The system is H$_2^+$ in a minimal basis: one electron in the even orbital $g$, with the odd orbital $u$ empty. Direct RPA needs only the gap $\Delta$ between them and the Coulomb self-repulsion $K$ of the product $gu$. As the electron repulsion is scaled by $\alpha$, RPA keeps a fraction $F_\alpha=(1+2\alpha K/\Delta)^{-1/2}$ of the charge fluctuation between the two sides of the ion. The correlation energy is the integral of $K(F_\alpha-1)/2$ over $\alpha$.

1. Start with the solid black line. One electron has nothing to interact with, so its fluctuation is the same at every coupling. All the area between this line and an RPA curve is therefore error.

2. Next, find the dotted line. It marks $F_\alpha=0$, where the fluctuation is entirely lost. No RPA curve can cross it, because $F_\alpha$ stays positive for any open gap.

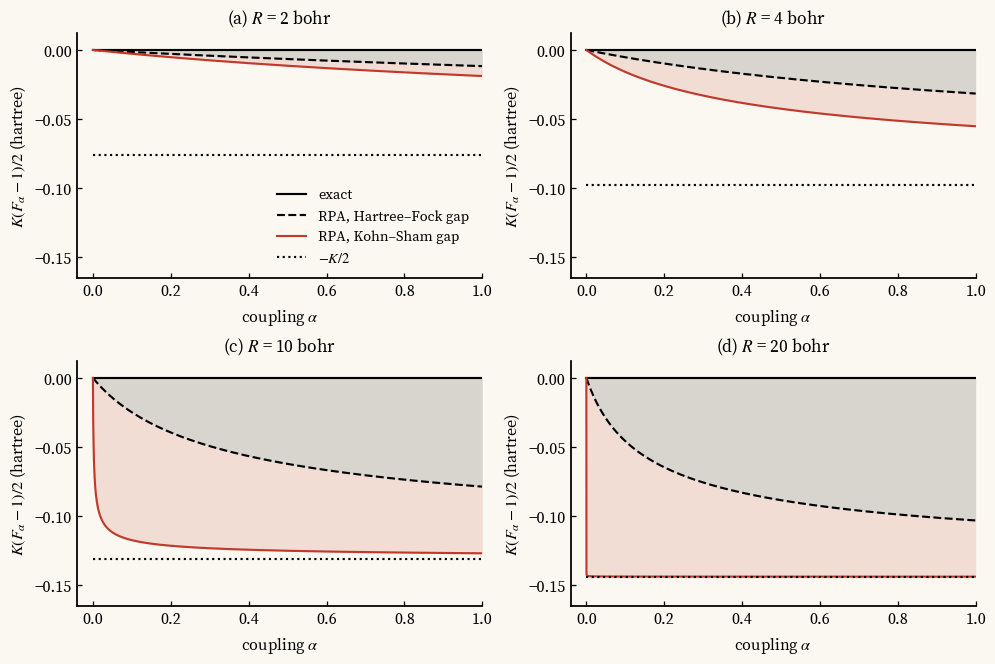

3. In (a), extend the red curve's initial tangent to $\alpha=1$. It ends near $-0.029$ hartree; the curve ends near $-0.019$. The tangent has slope $-K^2/(2\Delta)$, and the triangle it cuts off over unit width has area $K^2/(4\Delta)$: the size of the direct second-order energy. The sliver between tangent and curve is the work of the higher orders. It matters even here: the triangle is over a third larger than the area the curve encloses.

4. In (c), lay a ruler along the start of the dashed curve. The ruler goes through the dotted floor; the curve does not. The tangent meets the floor at $\alpha=\Delta/K$, so this ratio sets the coupling scale on which the curve must bend. As the gap closes, the tangent's triangle grows without bound, while the area above the curve stays finite.

5. Follow the red curve from (a) to (d). Its bend moves towards $\alpha=0$ until the descent looks vertical. This is the limit $\Delta/K\to0$ made visible: $F_0$ remains 1, but $F_\alpha$ tends to zero at every fixed $\alpha>0$. The single point at $\alpha=0$ has no width, so the integral becomes a rectangle. Read its depth in (d): with unit width, that number is also the size of the error in hartree. Multiplied by 27.2, it comes to nearly 4 eV, a value for this small STO-6G basis rather than a converged one.

6. Finally, ask why the dashed curve in (d) lags behind. At $\alpha=1$ it has reached about $-0.103$ hartree, against a floor near $-0.144$, so $F_1\approx1-0.103/0.144\approx0.28$. Inverting the formula for $F_1$ gives
$$\Delta=\frac{2KF_1^2}{1-F_1^2}\approx0.05\ \text{hartree},$$
which is $1/R$ at 20 bohr. The Hartree–Fock gap closes only as slowly as the Coulomb repulsion between distant charge clouds. The Kohn–Sham gap needs orbital overlap to stay open, and by this distance almost none is left.